# Thermomechanical stability limit of a self-sustained oscillator

## 1. Premises and conventions

One mechanical mode, with coordinate $x$, effective mass $m$ and angular frequency $\omega_0$, is kept in oscillation by a feedback force $F_d$ and is disturbed by a thermal force $F_{th}$:

$$m\ddot x+2\gamma m\dot x+m\omega_0^2x=F_d+F_{th},\qquad \gamma=\frac{\omega_0}{2Q}.\tag{1}$$

Here $\gamma$ is the decay rate of the free amplitude. Amplitude $A$ and phase $\phi$ are defined by

$$x=A\cos(\omega_0t+\phi),\qquad \dot x=-\omega_0A\sin(\omega_0t+\phi).\tag{2}$$

- **P1. Linear mode.** $m$, $\omega_0$ and $Q$ depend neither on time nor on amplitude. $Q\gg1$, and $Q$ includes every loss channel.
- **P2. Classical bath.** All loss channels are at one temperature $T$, with $k_BT\gg\hbar\omega_0$. The thermal force is Gaussian with zero mean and $\langle F_{th}(t)F_{th}(t')\rangle=S_F\,\delta(t-t')$. The drive does not change $S_F$.
- **P3. Noiseless limiting loop.** The loop reads the phase of the motion without noise or back-action. It applies $F_d=-F_0\sin(\omega_0t+\psi)$ with constant $F_0$.
- **P4. Fast loop, in phase with the velocity.** The loop sets $\psi=\phi$ at each instant. Sections 7 and 8 relax this premise.
- **P5. Large stored energy.** With $A_0$ the steady amplitude and $E=m\omega_0^2A_0^2/2$, the ratio $\varepsilon=k_BT/(2E)$ is much less than 1. Results are given to leading order in $\varepsilon$.
- **P6. Many cycles.** Start-up is over, and the averaging time $\tau$ obeys $\omega_0\tau\gg1$.

Spectra are two-sided in angular frequency: a stationary process with autocovariance $C(t)$ has $S(\Omega)=\int_{-\infty}^{\infty}C(t)e^{-i\Omega t}dt$.

The fractional frequency deviation is $y=\dot\phi/\omega_0$. Let $\bar y_1$ and $\bar y_2$ be its means over two adjacent intervals of length $\tau$, with no dead time. The Allan variance is

$$\sigma_y^2(\tau)=\tfrac12\left\langle(\bar y_2-\bar y_1)^2\right\rangle.\tag{3}$$

A constant offset in $y$ cancels in (3). The Allan deviation is $\sigma_y$.

## 2. Strength of the thermal force

Switch the drive off. The response of (1) to a unit impulse at $t=0$ is

$$h(t)=\frac{e^{-\gamma t}\sin\omega_1t}{m\omega_1},\qquad \omega_1^2=\omega_0^2-\gamma^2.$$

The displacement is the convolution of $h$ with $F_{th}$. For a white force,

$$\langle x^2\rangle=S_F\int_0^\infty h^2\,dt=\frac{S_F}{4\gamma m^2(\gamma^2+\omega_1^2)}=\frac{S_F}{4\gamma m^2\omega_0^2}.$$

The undriven mode is in classical equilibrium, so equipartition gives $m\omega_0^2\langle x^2\rangle=k_BT$. Hence

$$S_F=4\gamma mk_BT.\tag{4}$$

By P2 the same value holds with the loop running.

## 3. Equation for the complex amplitude

Define

$$z=\left(x-\frac{i\dot x}{\omega_0}\right)e^{-i\omega_0t}=Ae^{i\phi},$$

where the second form follows from (2). On differentiation the two terms in $\dot x$ cancel:

$$\dot z=-\frac{i}{\omega_0}\left(\ddot x+\omega_0^2x\right)e^{-i\omega_0t}=-\frac{i\,e^{-i\omega_0t}}{m\omega_0}\left(-2\gamma m\dot x+F_d+F_{th}\right).$$

Insert $\dot x=\tfrac{i\omega_0}{2}\left(ze^{i\omega_0t}-z^*e^{-i\omega_0t}\right)$ and write the sine in $F_d$ as exponentials:

$$\dot z=-\gamma z+fe^{i\psi}+e^{-2i\omega_0t}\left(\gamma z^*-fe^{-i\psi}\right)+n(t),\tag{5}$$

$$f=\frac{F_0}{2\omega_0m},\qquad n=-\frac{iF_{th}\,e^{-i\omega_0t}}{m\omega_0}.$$

**Fast term.** The bracket in (5) evolves at rates of order $\gamma$, while its prefactor turns through a full circle in the time $\pi/\omega_0$. By the method of averaging, this term drops out at leading order in $1/Q$.

**Noise.** Write $n=n_1+in_2$, so that

$$n_1=-\frac{F_{th}\sin\omega_0t}{m\omega_0},\qquad n_2=-\frac{F_{th}\cos\omega_0t}{m\omega_0}.$$

Integrate both over a window of length $\tau$. The two integrals are Gaussian. Their variances and their covariance equal $S_F/(m\omega_0)^2$ times the integrals of $\sin^2\omega_0t$, $\cos^2\omega_0t$ and $\sin\omega_0t\cos\omega_0t$ over the window. These equal $\tau/2$, $\tau/2$ and $0$, each to within $1/(2\omega_0)$. Disjoint windows are independent because $F_{th}$ is white.

Under P6, $n_1$ and $n_2$ therefore act as independent white noises of equal strength:

$$\langle n_j(t)n_k(t')\rangle=N\delta_{jk}\,\delta(t-t'),\qquad N=\frac{S_F}{2\omega_0^2m^2}=\frac{2\gamma k_BT}{m\omega_0^2}.\tag{6}$$

The averaged equation is

$$\dot z=-\gamma z+fe^{i\psi}+n.\tag{7}$$

## 4. Amplitude and phase

Resolve the noise along and across the vector $z$:

$$n_A+in_\phi=ne^{-i\phi}.$$

The noise (6) is isotropic, and in the Itô convention each increment is independent of the present $\phi$. The rotation therefore leaves $n_A$ and $n_\phi$ independent and white, each of strength $N$.

By Itô's formula, a function of $z$ acquires an extra drift equal to $N/2$ times its Laplacian in the $z$ plane. Since $\nabla^2|z|=1/A$ and $\nabla^2\arg z=0$, equation (7) becomes

$$\dot A=-\gamma A+f\cos(\psi-\phi)+\frac{1}{A}\,\frac{N}{2}+n_A,\tag{8}$$

$$\dot\phi=\frac fA\sin(\psi-\phi)+\frac{n_\phi}{A}.\tag{9}$$

At $A=A_0$ the ratio of the extra drift to the damping term is

$$\frac{N}{2\gamma A_0^2}=\frac{k_BT}{m\omega_0^2A_0^2}=\varepsilon,$$

so P5 removes it.

**Operating point.** With $\psi=\phi$, equation (8) gives

$$A_0=\frac f\gamma=\frac{QF_0}{m\omega_0^2}.\tag{10}$$

The mean power delivered by the loop is

$$P=\langle F_d\dot x\rangle=\tfrac12F_0\omega_0A_0=2\gamma E=\frac{\omega_0E}{Q}.\tag{11}$$

**Amplitude fluctuations.** Put $A=A_0+a$. Then $\dot a=-\gamma a+n_A$, with the stationary solution $a(t)=\int_0^\infty e^{-\gamma s}n_A(t-s)\,ds$. Its autocovariance and spectrum are

$$\langle a(t)a(0)\rangle=\frac{N}{2\gamma}e^{-\gamma|t|},\qquad S_a(\Omega)=\frac{N}{\gamma^2+\Omega^2}.\tag{12}$$

Thus $\langle a^2\rangle/A_0^2=\varepsilon$. The amplitude stays close to $A_0$ and forgets a disturbance in the time $1/\gamma$.

## 5. Phase diffusion

With $\psi=\phi$ the first term of (9) vanishes. The loop takes its phase reference from the motion itself, so nothing restores $\phi$. Because $\langle a^2\rangle/A_0^2=\varepsilon$, the factor $1/A$ may be replaced by $1/A_0$ at leading order:

$$\dot\phi=\xi(t),\qquad \xi=\frac{n_\phi}{A_0},\qquad \langle\xi(t)\xi(t')\rangle=W\delta(t-t').$$

From (6) and the definition of $E$ in P5,

$$W=\frac{N}{A_0^2}=\frac{\gamma k_BT}{E}=\frac{\omega_0k_BT}{2QE}.\tag{13}$$

Integration over a time $\tau$ gives

$$\left\langle[\phi(t+\tau)-\phi(t)]^2\right\rangle=W\tau.\tag{14}$$

The phase performs a random walk. Equivalently, $y$ is white noise with the spectrum

$$S_0=\frac{W}{\omega_0^2}=\frac{k_BT}{2QE\omega_0}.\tag{15}$$

## 6. From the spectrum to the Allan deviation

Let $y$ be stationary, with its mean removed. Let $J_1$ and $J_2$ be its integrals over the two adjacent intervals, and let $\mathcal{V}(\tau)$ be the variance of either. The sum $J_1+J_2$ is an integral over $2\tau$, so

$$\mathcal{V}(2\tau)=2\left[\mathcal{V}(\tau)+\langle J_1J_2\rangle\right].$$

Use this to eliminate the cross term from $\langle(J_2-J_1)^2\rangle=2\left[\mathcal{V}(\tau)-\langle J_1J_2\rangle\right]$. With $\bar y_k=J_k/\tau$, definition (3) becomes

$$\sigma_y^2(\tau)=\frac{4\mathcal{V}(\tau)-\mathcal{V}(2\tau)}{2\tau^2}.\tag{16}$$

$\mathcal{V}$ is linear in the autocovariance of $y$. Terms that add in the spectrum therefore add in the Allan variance.

**White spectrum.** By (14) and (15), $\mathcal{V}=S_0\tau$. Equation (16) gives $\sigma_y^2=S_0/\tau$. Call this value $\sigma_0^2$:

$$\boxed{\;\sigma_0(\tau)=\sqrt{\frac{k_BT}{2QE\,\omega_0\tau}}\;}\tag{17}$$

With (11), the same result reads

$$\sigma_0(\tau)=\frac1Q\sqrt{\frac{k_BT}{2P\tau}}.\tag{18}$$

The mass enters through $E$ and has no separate effect. At fixed stored energy $\sigma_0\propto Q^{-1/2}$; at fixed drive power $\sigma_0\propto Q^{-1}$. Halving $\sigma_0$ takes four times the energy or four times the averaging time.

**Lorentzian spectrum.** Sections 7 and 8 need the spectrum $S_0\lambda^2/(\lambda^2+\Omega^2)$, where $\lambda$ is a relaxation rate. Its autocovariance is $C(t)=\tfrac12S_0\lambda e^{-\lambda|t|}$, so

$$\mathcal{V}(\tau)=2\int_0^\tau(\tau-t)\,C(t)\,dt=\frac{S_0}{\lambda}\left(\lambda\tau-1+e^{-\lambda\tau}\right).$$

Insertion in (16) gives

$$\sigma_y^2=\sigma_0^2\,g(\lambda\tau),\qquad g(u)=1-\frac{3-4e^{-u}+e^{-2u}}{2u}.\tag{19}$$

The product $u\,g(u)$ vanishes at $u=0$ and has the derivative $(1-e^{-u})^2$. Hence $g(u)$ is the mean of $(1-e^{-s})^2$ over $0<s<u$, and it lies between 0 and 1. The numerator in (19) equals $(1-e^{-u})(3-e^{-u})$, which is less than 3. For $u>0$, then,

$$0<g(u)<1,\qquad 1-g(u)<\frac{3}{2u}.\tag{20}$$

## 7. Loop with a phase offset

Replace P4 by $\psi=\phi+\Delta$, with constant $|\Delta|<\pi/2$ and $|\tan\Delta|\ll Q$. The last condition keeps $z$ slow compared with the carrier.

Equation (8) now gives $A_0=(f/\gamma)\cos\Delta$. To compare at equal stored energy, raise $F_0$ by the factor $1/\cos\Delta$. The equation for $a$ is unchanged, and so is (12).

Expand (9) to first order in $a$, using $f\sin\Delta=\gamma A_0\tan\Delta$:

$$\dot\phi=\gamma\tan\Delta-\gamma\tan\Delta\,\frac{a}{A_0}+\xi.\tag{21}$$

The first term is a constant frequency shift and cancels in (3). The second converts amplitude noise into frequency noise. It is driven by $n_A$ and is therefore independent of $\xi$, so the two spectra add:

$$S_y(\Omega)=S_0\left[1+\tan^2\Delta\,\frac{\gamma^2}{\gamma^2+\Omega^2}\right].$$

By (17) and (19),

$$\sigma_y^2=\sigma_0^2\left[1+g(\gamma\tau)\tan^2\Delta\right].\tag{22}$$

Since $g>0$, the choice $\Delta=0$ minimises $\sigma_y$ at fixed $E$ for every $\tau$ allowed by P6. For $\gamma\tau\gg1$ the deviation tends to $\sigma_0/\cos\Delta$.

## 8. Loop with a finite response time

Return to zero offset, and let the drive phase follow the motion through a noiseless first-order lag with time constant $t_L$:

$$\dot\psi=\frac{\chi}{t_L},\qquad \chi=\phi-\psi.$$

To first order in $\chi$, equations (8) and (10) are unchanged, and (9) gives

$$\dot\phi=-\gamma\chi+\xi,\qquad \dot\chi=-\lambda\chi+\xi,\qquad \lambda=\gamma+\frac1{t_L}.\tag{23}$$

The loop correlation time is $1/\lambda$. The equation for $\chi$ has the same form as that for $a$, so $\langle\chi^2\rangle=W/(2\lambda)<W/(2\gamma)=\varepsilon$. P5 therefore justifies the linearisation.

Define

$$r=\frac{1}{\lambda t_L}=\frac{1}{1+\gamma t_L}.$$

For a Fourier component $e^{i\Omega t}$, equation (23) gives $\chi=\xi/(\lambda+i\Omega)$. With $\lambda-\gamma=r\lambda$,

$$\dot\phi=\frac{r\lambda+i\Omega}{\lambda+i\Omega}\,\xi,\qquad \dot\psi=\frac{r\lambda}{\lambda+i\Omega}\,\xi.$$

Take squared moduli. The fractional frequency spectra of the motion and of the drive signal are

$$S_y^{(\phi)}=S_0\left[1-(1-r^2)\frac{\lambda^2}{\lambda^2+\Omega^2}\right],\qquad S_y^{(\psi)}=S_0\,\frac{r^2\lambda^2}{\lambda^2+\Omega^2}.$$

By (17) and (19), their Allan variances are

$$\sigma_\phi^2=\sigma_0^2\left[1-(1-r^2)\,g(\lambda\tau)\right],\qquad \sigma_\psi^2=\sigma_0^2\,r^2g(\lambda\tau).\tag{24}$$

The bounds (20) then give

$$r^2\left(1-\frac{3}{2\lambda\tau}\right)<\frac{\sigma_\psi^2}{\sigma_0^2}<r^2<\frac{\sigma_\phi^2}{\sigma_0^2}<1.\tag{25}$$

For $\lambda\tau\gg1$ both deviations tend to $r\sigma_0$. A noiseless loop with $t_L$ comparable to $1/\gamma$ thus brings the deviation below $\sigma_0$. For $\gamma t_L\ll1$ the factor $r$ tends to 1.

**Range of validity.** Under P1–P3, P5 and P6, equation (17) gives the Allan deviation of both the motion and the drive signal when

$$\Delta=0,\qquad t_L\ll\frac{2Q}{\omega_0},\qquad \tau\gg t_L.$$

It is the lowest deviation that a fast limiting loop reaches, at given $E$, by choice of its phase offset. At $\Delta=0$ the amplitude is absent from (21), so $\tau$ need not exceed $1/\gamma$.

## 9. Illustration: a bulk-mode silicon plate

Take a free square plate of side $L$ and thickness $b$, with its edges along the cubic axes. It oscillates at $\omega_0/2\pi$ = 20 MHz with $E$ = 1 nJ at $T$ = 300 K.

The compiled elastic constants of silicon are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated). The model plate has an assumed density $\rho$ = 2300 kg/m³, an assumed thickness $b$ = 20 µm and an assumed quality factor $Q$ = 100000. It is assumed to obey P1 at this energy. The results below are those of this model.

**Mode.** In coordinates $0\le X,Y\le L$ and with $k=\pi/L$, the Lamé mode has the displacements

$$u_X=x\cos kX\,\sin kY,\qquad u_Y=-x\sin kX\,\cos kY,\qquad u_Z=0.$$

The strains are $e_{XX}=-e_{YY}=-kx\sin kX\sin kY$, and all other components vanish. The nonzero stresses are therefore

$$\Sigma_{XX}=-\Sigma_{YY}=(C_{11}-C_{12})\,e_{XX}.$$

They vanish on the edges, so all faces are free of traction. The equation of motion $\rho\ddot u_X=\partial\Sigma_{XX}/\partial X$, like its counterpart for $u_Y$, gives $\rho\omega_0^2=(C_{11}-C_{12})k^2$. The kinetic energy is $\tfrac12\rho b\,\dot x^2L^2/2$. Hence

$$L=\frac{\pi}{\omega_0}\sqrt{\frac{C_{11}-C_{12}}{\rho}},\qquad m=\frac{\rho bL^2}{2},\qquad A_0=\sqrt{\frac{2E}{m\omega_0^2}}.$$

| Quantity | Value |
|---|---|
| Side $L$ | 166 µm |
| Effective mass $m$ | 6.36 × 10⁻¹⁰ kg |
| Amplitude $A_0$ | 14.1 nm |
| Drive force $F_0$, from (10) | 1.42 × 10⁻⁶ N |
| Drive power $P$, from (11) | 1.26 × 10⁻⁶ W |
| Amplitude decay time $1/\gamma$ | 1.59 ms |
| Phase variance rate $W$, from (13) | 2.60 × 10⁻⁹ rad²/s |

**Premises.** The ratio $\hbar\omega_0/(k_BT)$ is 3.20 × 10⁻⁶ and $\varepsilon$ is 2.07 × 10⁻¹², so the inequalities in P2 and P5 are met. At the shortest averaging time below, $\omega_0\tau$ is 1260, which meets P6.

**Stability.** The second column below is (17). The third is from (22), for an assumed offset $\Delta$ = 0.5 rad. The fourth is from (24), for zero offset and an assumed lag $t_L$ = 1000 ns, for which $\gamma t_L$ is 6.28 × 10⁻⁴.

| $\tau$ (ms) | $\sigma_0$ | $\sigma_y/\sigma_0$ with offset | $\sigma_\psi/\sigma_0$ with lag |
|---|---|---|---|
| 0.01 | 1.28 × 10⁻¹⁰ | 1.0000 | 0.9214 |
| 1 | 1.28 × 10⁻¹¹ | 1.0125 | 0.9986 |
| 100 | 1.28 × 10⁻¹² | 1.1364 | 0.9994 |
| 1000 | 4.06 × 10⁻¹³ | 1.1392 | 0.9994 |

With increasing $\tau$ the offset column approaches $1/\cos\Delta$ = 1.1395, and the lag column approaches $r$ = 0.9994. With a fast loop in phase with the velocity, the thermomechanical limit of the model plate at $\tau$ = 1000 ms is $\sigma_0$ = 4.06 × 10⁻¹³, which corresponds to a frequency deviation $\sigma_0\omega_0/2\pi$ of 8.12 × 10⁻⁶ Hz.

A plateau at long $\tau$ ends each curve of the figure, which shows the deviations from (22) and (24), divided by $\sigma_0$, for the model plate at fixed $E$. The offset $\Delta$ = 0.5 rad lifts the ratio from 1 to $1/\cos\Delta$ as $\tau$ passes $1/\gamma$ = 1.59 ms, while with the short lag $t_L$ = 1000 ns the ratio for the drive signal is close to 1 once $\tau\gg t_L$. For a slow loop with $t_L=1/\gamma$, the ratios for the motion and the drive signal approach $r=1/2$ from opposite sides, as (25) requires.

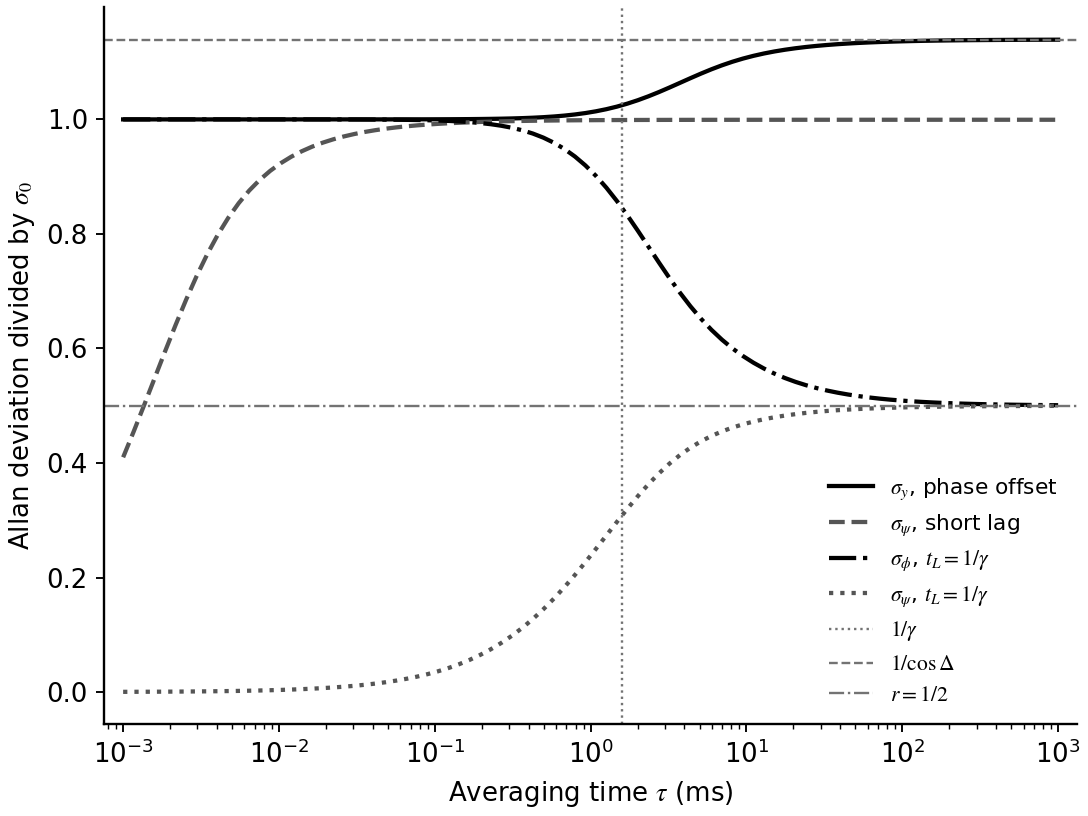

